\section*{Problem and conventions}

An ion has four electrons in the $t_{2g}$ shell of a cubic site (low-spin $d^4$). Angular momenta are in units of $\hbar$, the Cartesian axes are labelled $\alpha=1,2,3$, frequencies $\omega$ are quoted as energies, and the temperature is zero. Within the shell the orbital angular momentum of an electron equals $-\mathbf l$, where $\mathbf l$ is an effective angular momentum with $l=1$. With a spin $g$ factor of 2 and a field $B$ along axis 3, the spin-orbit and Zeeman terms are
\begin{equation}
H_{\rm so}=-\zeta\sum_e \mathbf l_e\cdot\mathbf s_e,\qquad
H_Z=\mu_B B M_3,\qquad \mathbf M=2\mathbf S-\mathbf L .
\end{equation}
Here $\zeta>0$, $\mathbf L=\sum_e\mathbf l_e$, $\mathbf S=\sum_e\mathbf s_e$ and $\mathbf J=\mathbf L+\mathbf S$. Both terms are projected on the Hund term $S=1$, $L=1$. The magnetic moment is $-\mu_B\mathbf M$, and the susceptibility per ion is $\chi=-\partial^2E_0/\partial B^2$ at $B=0$, with $E_0$ the ground energy.

\textbf{(a)} Find the levels of the ion and its susceptibility.

Such ions occupy a hypercubic lattice with unit spacing, $z$ nearest neighbours and periodic boundaries of even length. On each site retain the $J=0$ state $|0\rangle$ and the three $J=1$ states $|T_\alpha\rangle$, defined as the normalised vectors $S_\alpha|0\rangle$. The operator $T_\alpha^\dagger=|T_\alpha\rangle\langle0|$ creates a triplon. With $v_\alpha=T_\alpha+T_\alpha^\dagger$ and $n=\sum_\alpha T_\alpha^\dagger T_\alpha$, take
\begin{equation}\label{eq:H}
H=\lambda\sum_i n_i+K\sum_{\langle ij\rangle}\mathbf v_i\cdot\mathbf v_j ,\qquad K>0,
\end{equation}
where $\lambda$ is the energy of $J=1$ above $J=0$ and each bond is counted once. With $\boldsymbol\delta$ running over the neighbour vectors, define
\begin{equation}
K_{\mathbf k}=K\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}=zK\gamma_{\mathbf k},\qquad W=2zK .
\end{equation}
Wave vectors range over the full Brillouin zone. At $\mathbf Q=(\pi,\dots,\pi)$ the factor $\gamma_{\mathbf k}$ takes its minimum $-1$, and $\eta_i=e^{i\mathbf Q\cdot\mathbf r_i}=\pm1$ distinguishes the two sublattices.

\textbf{(b)} In mean-field theory with harmonic fluctuations, find the triplon dispersion, the condensation threshold, the condensate density and the energy of the amplitude mode.

Solve (a) and (b) by two methods, evaluate the results for a model layer, and state what each method assumes.

\section*{Route A: operator algebra, variation and bosons}

\subsection*{A1. Levels}

Four electrons in six spin-orbitals are equivalent to two holes. Give each hole the angular momenta opposite to those of the missing electron, so that $\mathbf L=\mathbf l+\mathbf l'$ and $\mathbf S=\mathbf s+\mathbf s'$. The double reversal leaves $\mathbf l\cdot\mathbf s$ unchanged. Removing an electron subtracts its spin-orbit energy from that of the full shell, which is zero. Hence
\begin{equation}
H_{\rm so}=\zeta(\mathbf l\cdot\mathbf s+\mathbf l'\cdot\mathbf s')
=\frac\zeta2\,\mathbf L\cdot\mathbf S+\frac\zeta2(\mathbf l-\mathbf l')\cdot(\mathbf s-\mathbf s').
\end{equation}
The operator $\mathbf s-\mathbf s'$ is odd under exchange of the two spins, while the $S=1$ states are even, so the last term has no matrix elements within the Hund term. Since $2\,\mathbf L\cdot\mathbf S=J(J+1)-4$, the levels measured from $J=0$ are
\begin{equation}\label{eq:levels}
E_J=\frac\lambda2J(J+1)=0,\ \lambda,\ 3\lambda\quad(J=0,1,2),\qquad \lambda=\frac\zeta2 .
\end{equation}

\subsection*{A2. Susceptibility}

From $\mathbf J|0\rangle=0$ follows $\mathbf L|0\rangle=-\mathbf S|0\rangle$, and thus $\mathbf M|0\rangle=3\mathbf S|0\rangle$. A vector operator acting on a $J=0$ state produces a $J=1$ state. Isotropy and $\mathbf S^2=2$ give $\langle0|S_\alpha S_\beta|0\rangle=\frac23\delta_{\alpha\beta}$, so
\begin{equation}\label{eq:moment}
M_\alpha|0\rangle=3\sqrt{2/3}\,|T_\alpha\rangle=\sqrt6\,|T_\alpha\rangle .
\end{equation}
The Zeeman shift vanishes in first order. Second-order perturbation theory gives the Van Vleck susceptibility:
\begin{equation}\label{eq:chi}
E_0=-\frac{6\mu_B^2B^2}{\lambda},\qquad \chi=\frac{12\mu_B^2}{\lambda}.
\end{equation}

\subsection*{A3. The best product state}

Up to a phase, a general state of one site is $\cos\theta\,|0\rangle+\sin\theta\sum_\alpha d_\alpha|T_\alpha\rangle$, with $0\le\theta\le\pi/2$ and a complex unit vector $\mathbf d$. It has triplon density $\rho=\sin^2\theta$ and $\langle\mathbf v\rangle=\sin2\theta\,\mathrm{Re}\,\mathbf d$, so that $|\langle\mathbf v\rangle|^2\le4\rho(1-\rho)$. On every bond,
\begin{equation}
2\langle\mathbf v_i\rangle\cdot\langle\mathbf v_j\rangle\ge-|\langle\mathbf v_i\rangle|^2-|\langle\mathbf v_j\rangle|^2 .
\end{equation}
A product of such states therefore obeys
\begin{equation}
\langle H\rangle\ge\sum_i e(\rho_i),\qquad e(\rho)=\lambda\rho-W\rho(1-\rho).
\end{equation}
The bound is attained with a common $\theta$ and $\mathbf d_i=\eta_i\mathbf d$, where $\mathbf d$ is real. Choose $\mathbf d$ along axis 3.

The function $e$ is convex, with $e'(\rho)=\lambda-W+2W\rho$. For $W\le\lambda$ its minimum on $0\le\rho\le1$ lies at $\rho=0$. For $W>\lambda$ the triplons condense:
\begin{equation}\label{eq:rho}
\rho=\frac12\left(1-\frac{\lambda}{2zK}\right),\qquad \cos2\theta=\frac\lambda W .
\end{equation}
The threshold is $2zK=\lambda$. The states $|0\rangle$ and $|T_3\rangle$ both have $J_3=0$, so the projection theorem makes their diagonal elements of $M_3$ vanish. By \eqref{eq:moment} the staggered moment then has the magnitude
\begin{equation}\label{eq:ms}
\mu_s=\sqrt6\,\mu_B\sin2\theta=\sqrt6\,\mu_B\sqrt{1-\lambda^2/W^2}.
\end{equation}

\subsection*{A4. Expansion in bosons}

Complete the optimal state $|g\rangle$ of site $i$ to an orthonormal basis:
\begin{equation}
\begin{aligned}
|g\rangle&=\cos\theta\,|0\rangle+\eta_i\sin\theta\,|T_3\rangle, & |e_1\rangle&=|T_1\rangle,\\
|e_3\rangle&=-\eta_i\sin\theta\,|0\rangle+\cos\theta\,|T_3\rangle, & |e_2\rangle&=|T_2\rangle .
\end{aligned}
\end{equation}
Introduce Holstein--Primakoff bosons $a_\alpha$, with $\nu_\alpha=a_\alpha^\dagger a_\alpha$ and $\nu=\sum_\alpha\nu_\alpha\le1$:
\begin{equation}
|e_\alpha\rangle\langle g|=a_\alpha^\dagger\sqrt{1-\nu},\qquad
|e_\alpha\rangle\langle e_\beta|=a_\alpha^\dagger a_\beta,\qquad
|g\rangle\langle g|=1-\nu .
\end{equation}
Write $X_\alpha=a_\alpha+a_\alpha^\dagger$. The terms that enter $H$ through second order in the bosons are
\begin{equation}
\begin{aligned}
n&=\sin^2\theta+\tfrac12\eta_i\sin2\theta\,X_3+\cos2\theta\,\nu_3+\cos^2\theta\,(\nu_1+\nu_2),\\
v_3&=\eta_i\sin2\theta\,(1-2\nu_3-\nu_1-\nu_2)+\cos2\theta\,X_3,\\
v_{1,2}&=\cos\theta\,X_{1,2}.
\end{aligned}
\end{equation}
The quadratic parts of $v_{1,2}$ first contribute in third order, because these operators have no constant part.

Insert the expansions in \eqref{eq:H}, using $\eta_i\eta_j=-1$ on each bond. The linear term on site $i$ is $\frac12\eta_i\sin2\theta\,(\lambda-W\cos2\theta)X_3$, which vanishes at the minimum in both phases. The quadratic term contains no $\eta_i$, and after Fourier transformation it reads
\begin{equation}
H_2=\sum_{\mathbf k,\alpha}\Big[\epsilon_\alpha a_{\mathbf k\alpha}^\dagger a_{\mathbf k\alpha}
+\tfrac12c_\alpha^2K_{\mathbf k}\,(a_{\mathbf k\alpha}+a_{-\mathbf k\alpha}^\dagger)(a_{-\mathbf k\alpha}+a_{\mathbf k\alpha}^\dagger)\Big],
\end{equation}
with
\begin{equation}\label{eq:eps}
\begin{aligned}
\epsilon_3&=\lambda\cos2\theta+W\sin^22\theta, & c_3&=\cos2\theta,\\
\epsilon_{1,2}&=\lambda\cos^2\theta+\tfrac12W\sin^22\theta, & c_{1,2}&=\cos\theta .
\end{aligned}
\end{equation}
For each $\alpha$, commutation with $H_2$ closes on a pair of operators:
\begin{equation}
\begin{pmatrix}[a_{\mathbf k},H_2]\\ [a_{-\mathbf k}^\dagger,H_2]\end{pmatrix}
=\begin{pmatrix}\epsilon+c^2K_{\mathbf k}&c^2K_{\mathbf k}\\-c^2K_{\mathbf k}&-\epsilon-c^2K_{\mathbf k}\end{pmatrix}
\begin{pmatrix}a_{\mathbf k}\\ a_{-\mathbf k}^\dagger\end{pmatrix}.
\end{equation}
The eigenvalues $\pm\omega_\alpha$ of this matrix give the Bogoliubov energies,
\begin{equation}\label{eq:bog}
\omega_\alpha^2=\epsilon_\alpha(\epsilon_\alpha+2c_\alpha^2K_{\mathbf k}).
\end{equation}

\subsection*{A5. Modes}

For $W\le\lambda$ we have $\theta=0$, $\epsilon_\alpha=\lambda$ and $c_\alpha=1$. The three triplons are degenerate, with
\begin{equation}\label{eq:triplon}
\omega(\mathbf k)=\sqrt{\lambda(\lambda+2K_{\mathbf k})}.
\end{equation}
Their gap $\omega(\mathbf Q)=\sqrt{\lambda(\lambda-W)}$ closes at the threshold found in A3.

For $W>\lambda$, substituting $\cos2\theta=\lambda/W$ in \eqref{eq:eps} gives $\epsilon_3=W$ and $\epsilon_{1,2}=W\cos^2\theta=(W+\lambda)/2$. With $2K_{\mathbf k}=W\gamma_{\mathbf k}$, equation \eqref{eq:bog} becomes
\begin{equation}\label{eq:ordered}
\omega_3(\mathbf k)=\sqrt{W^2+\lambda^2\gamma_{\mathbf k}},\qquad
\omega_{1,2}(\mathbf k)=\frac{W+\lambda}{2}\sqrt{1+\gamma_{\mathbf k}} .
\end{equation}
The two transverse branches rotate the order parameter and vanish at $\mathbf Q$: they are the Goldstone modes. Branch 3 oscillates along the order parameter, and at $\mathbf Q$ it modulates the length of the staggered moment uniformly. This is the amplitude mode, with energy
\begin{equation}\label{eq:amp}
\omega_A=\omega_3(\mathbf Q)=\sqrt{(2zK)^2-\lambda^2}.
\end{equation}

\section*{Route B: secular equations and linear response}

\subsection*{B1. The ion in a field}

The Wigner--Eckart theorem, applied separately to orbit and spin, gives $H_{\rm so}=\lambda\,\mathbf L\cdot\mathbf S$ within the term, with a constant $\lambda$ to be determined. The state $L_3=S_3=1$ is a single determinant of electrons: $m_l=1,0,-1$ with spin up and $m_l=1$ with spin down. In it $\mathbf L\cdot\mathbf S=1$, so
\begin{equation}
\lambda=-\zeta\sum_e m_lm_s=-\zeta\left[\tfrac12(1+0-1)-\tfrac12\right]=\frac\zeta2 .
\end{equation}

The operator $\lambda(\mathbf L\cdot\mathbf S+2)+H_Z$ conserves $J_3$. Use the product states $|L_3,S_3\rangle$ and $\mathbf L\cdot\mathbf S=L_3S_3+\frac12(L_+S_-+L_-S_+)$. With $b=\mu_BB$, the block $J_3=0$ in the basis $|1,-1\rangle$, $|0,0\rangle$, $|{-1},1\rangle$ is
\begin{equation}
\begin{pmatrix}\lambda-3b&\lambda&0\\ \lambda&2\lambda&\lambda\\ 0&\lambda&\lambda+3b\end{pmatrix},
\end{equation}
and its secular equation is
\begin{equation}\label{eq:secular}
E(E-\lambda)(E-3\lambda)=9b^2(E-2\lambda).
\end{equation}
At $b=0$ the roots are $0$, $\lambda$ and $3\lambda$. The blocks $J_3=\pm1$ then have diagonal elements $2\lambda$ and off-diagonal elements $\lambda$, hence eigenvalues $\lambda$ and $3\lambda$. The states $J_3=\pm2$ have energy $3\lambda$. The degeneracies 1, 3 and 5 identify $J=0,1,2$ and reproduce \eqref{eq:levels}.

For the root that starts at zero, the lowest order of \eqref{eq:secular} is $3\lambda^2E=-18\lambda b^2$. Thus $E_0=-6b^2/\lambda$ and $\chi=12\mu_B^2/\lambda$, as in \eqref{eq:chi}.

\subsection*{B2. Self-consistent field}

Seek a solution with $\langle v_{i3}\rangle=\eta_im$, $m\ge0$, and $\langle v_{i1}\rangle=\langle v_{i2}\rangle=0$. Replacing the neighbours of site $i$ by their averages gives
\begin{equation}
H_i=\lambda n_i-\eta_ih\,v_{i3},\qquad h=zKm .
\end{equation}
The states $|T_1\rangle$ and $|T_2\rangle$ stay at energy $\lambda$. The block spanned by $|0\rangle$ and $|T_3\rangle$ has the secular equation $E(E-\lambda)=h^2$, so
\begin{equation}
E_\pm=\frac{\lambda\pm\Delta}{2},\qquad \Delta=\sqrt{\lambda^2+4h^2}.
\end{equation}
The Hellmann--Feynman theorem, with $\lambda$ and $h$ as independent parameters, gives the averages in the ground state $|-\rangle$:
\begin{equation}
m=-\frac{\partial E_-}{\partial h}=\frac{2h}{\Delta},\qquad
\rho=\frac{\partial E_-}{\partial\lambda}=\frac12\left(1-\frac\lambda\Delta\right).
\end{equation}
Since $2h=Wm$, self-consistency requires $m(\Delta-W)=0$. One solution is $m=0$, with $\Delta=\lambda$. A solution with $m>0$ has $\Delta=W$ and exists if and only if $W>\lambda$. It has $m^2=1-\lambda^2/W^2$ and $\rho=\frac12(1-\lambda/2zK)$, which is \eqref{eq:rho}.

\subsection*{B3. Response of one site}

Add to $H_i$ a weak perturbation $-f\,v_\alpha$, with $f$ oscillating at frequency $\omega$. The Kubo formula gives $\delta\langle v_\alpha\rangle=g_\alpha f$, with a sum over the excited states $p$ of $H_i$:
\begin{equation}
g_\alpha(\omega)=\sum_p\frac{2(E_p-E_-)\,|\langle p|v_\alpha|-\rangle|^2}{(E_p-E_-)^2-\omega^2}.
\end{equation}
The operator $v_3$ acts within the two-state block, where $v_3^2=1$. It reaches the upper state at excitation energy $\Delta$, and completeness fixes the weight as $1-m^2=\lambda^2/\Delta^2$.

The operator $v_1$ takes the singlet component of $|-\rangle$ to $|T_1\rangle$. The excitation energy is $\Delta_\perp=\lambda-E_-=(\Delta+\lambda)/2$, and the weight is $1-\rho=\Delta_\perp/\Delta$. The same holds for $v_2$ and $|T_2\rangle$. Therefore
\begin{equation}\label{eq:g}
g_3=\frac{2\lambda^2/\Delta}{\Delta^2-\omega^2},\qquad
g_{1,2}=\frac{2\Delta_\perp^2/\Delta}{\Delta_\perp^2-\omega^2}.
\end{equation}
The three components reach different excited states, so cross responses vanish. The functions \eqref{eq:g} do not depend on $\eta_i$ and are the same on both sublattices.

\subsection*{B4. Poles of the lattice response}

In the random-phase approximation each site responds to the applied field plus the change in the field of its neighbours. For a perturbation of wave vector $\mathbf k$,
\begin{equation}
\delta\langle v_\alpha\rangle=g_\alpha\big(f-K_{\mathbf k}\,\delta\langle v_\alpha\rangle\big),\qquad
G_\alpha(\mathbf k,\omega)\equiv\frac{\delta\langle v_\alpha\rangle}{f}=\frac{g_\alpha}{1+K_{\mathbf k}g_\alpha}.
\end{equation}
The collective modes are the poles of $G_\alpha$. By \eqref{eq:g} they lie at
\begin{equation}\label{eq:poles}
\omega_3^2=\Delta^2+\frac{2K_{\mathbf k}\lambda^2}{\Delta},\qquad
\omega_{1,2}^2=\Delta_\perp^2\left(1+\frac{2K_{\mathbf k}}{\Delta}\right).
\end{equation}

For $m=0$, $\Delta=\Delta_\perp=\lambda$, and both expressions reduce to $\lambda(\lambda+2K_{\mathbf k})$, which is \eqref{eq:triplon}. The static staggered response $G_\alpha(\mathbf Q,0)=2/(\lambda-W)$ diverges at $2zK=\lambda$. Beyond that point $\omega^2(\mathbf Q)<0$, so the solution $m=0$ is unstable.

For $m>0$, $\Delta=W$, and \eqref{eq:poles} reduces to \eqref{eq:ordered}. All squared frequencies are then non-negative, because $\gamma_{\mathbf k}\ge-1$ and $W>\lambda$. The longitudinal pole at $\mathbf Q$ is $\omega_A=\sqrt{(2zK)^2-\lambda^2}$, which is \eqref{eq:amp}.

\section*{Evaluation for a model layer}

Take a square layer of $d^4$ ions, $z=4$, with the assumed parameters $\zeta=130$~meV and $K=10$~meV. The following values belong to this model.

The ion has $\lambda=65$~meV, its $J=2$ level lies at $195$~meV, and $\chi/\mu_B^2=185$~eV$^{-1}$. In mean-field theory with harmonic fluctuations, the threshold coupling is $\lambda/2z=8.125$~meV. The assumed $K$ exceeds it, so the mean-field ground state is condensed, with $W=80$~meV. For this state, equations \eqref{eq:rho}, \eqref{eq:ms} and \eqref{eq:amp} give
\begin{equation}
\rho=0.09375,\qquad \mu_s=1.43\,\mu_B,\qquad \omega_A=46.6\ \text{meV}.
\end{equation}
Conversely, in the same approximation, $K=\sqrt{\lambda^2+\omega_A^2}/2z$. At the same $\lambda$, amplitude energies from $40$ to $50$~meV correspond to $K$ from $9.54$ to $10.3$~meV.

How does condensation change the spectrum? The figure shows the branches \eqref{eq:ordered} of the model layer, with $\lambda=65$~meV and $K=10$~meV, along the zone diagonal $\mathbf k=q\,\mathbf Q$, together with the dispersion \eqref{eq:triplon} at the threshold coupling of $8.125$~meV. At threshold the three triplons are degenerate and gapless at $\mathbf Q$; in the condensate the two transverse branches still vanish there, while the longitudinal branch has its minimum at $\omega_A=46.6$~meV.

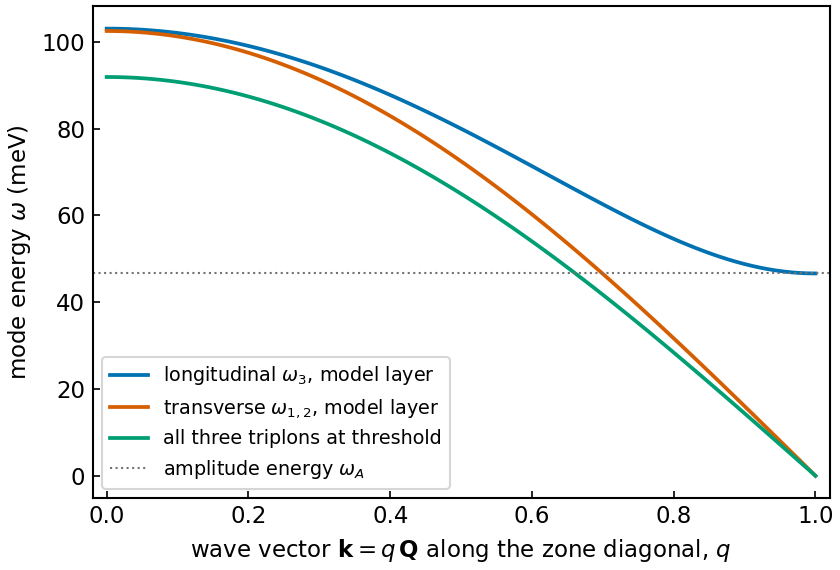

\section*{What each route assumes}

\textbf{Both routes.} The four electrons are confined to a degenerate $t_{2g}$ shell with unreduced orbital moment. Projection on the Hund term keeps $H_{\rm so}$ to first order in $\zeta$. The susceptibility is that of an isolated ion at zero temperature and vanishing field. The lattice model omits the $J=2$ level and takes the exchange to be the isotropic nearest-neighbour form \eqref{eq:H} on a bipartite lattice, with no other exchange terms.

\textbf{Route A.} The reference state is a product over sites. Within that class the staggered pattern is derived, since it attains the lower bound of A3. The boson Hamiltonian is cut off at second order, which drops the interactions between modes and lifts the constraint $\nu\le1$. The angle $\theta$ minimises the product-state energy without the zero-point energy of $H_2$, so $\rho$ is the condensate density without zero-point corrections.

\textbf{Route B.} The staggered pattern is an ansatz, whose linear stability is shown in B4. Each site keeps its four states, and no bosons are introduced. The exchange is factorised into an operator times an average, both in the static problem and in the driven one. Each site responds linearly from the ground state of its static field, and fluctuations do not feed back on $m$ or $g_\alpha$.

\textbf{Relation between them.} In both phases $\cos2\theta=\lambda/\Delta$, $\epsilon_3=\Delta$ and $\epsilon_{1,2}=\Delta_\perp$. Equation \eqref{eq:g} can therefore be written
\begin{equation}
g_\alpha(\omega)=\frac{2\epsilon_\alpha c_\alpha^2}{\epsilon_\alpha^2-\omega^2},
\end{equation}
which is the response of $c_\alpha X_\alpha$ for a boson of energy $\epsilon_\alpha$. The truncation of Route A and the factorisation of Route B thus assign the same linear response to each site and couple the sites by the same $K_{\mathbf k}$, so they give the same spectrum.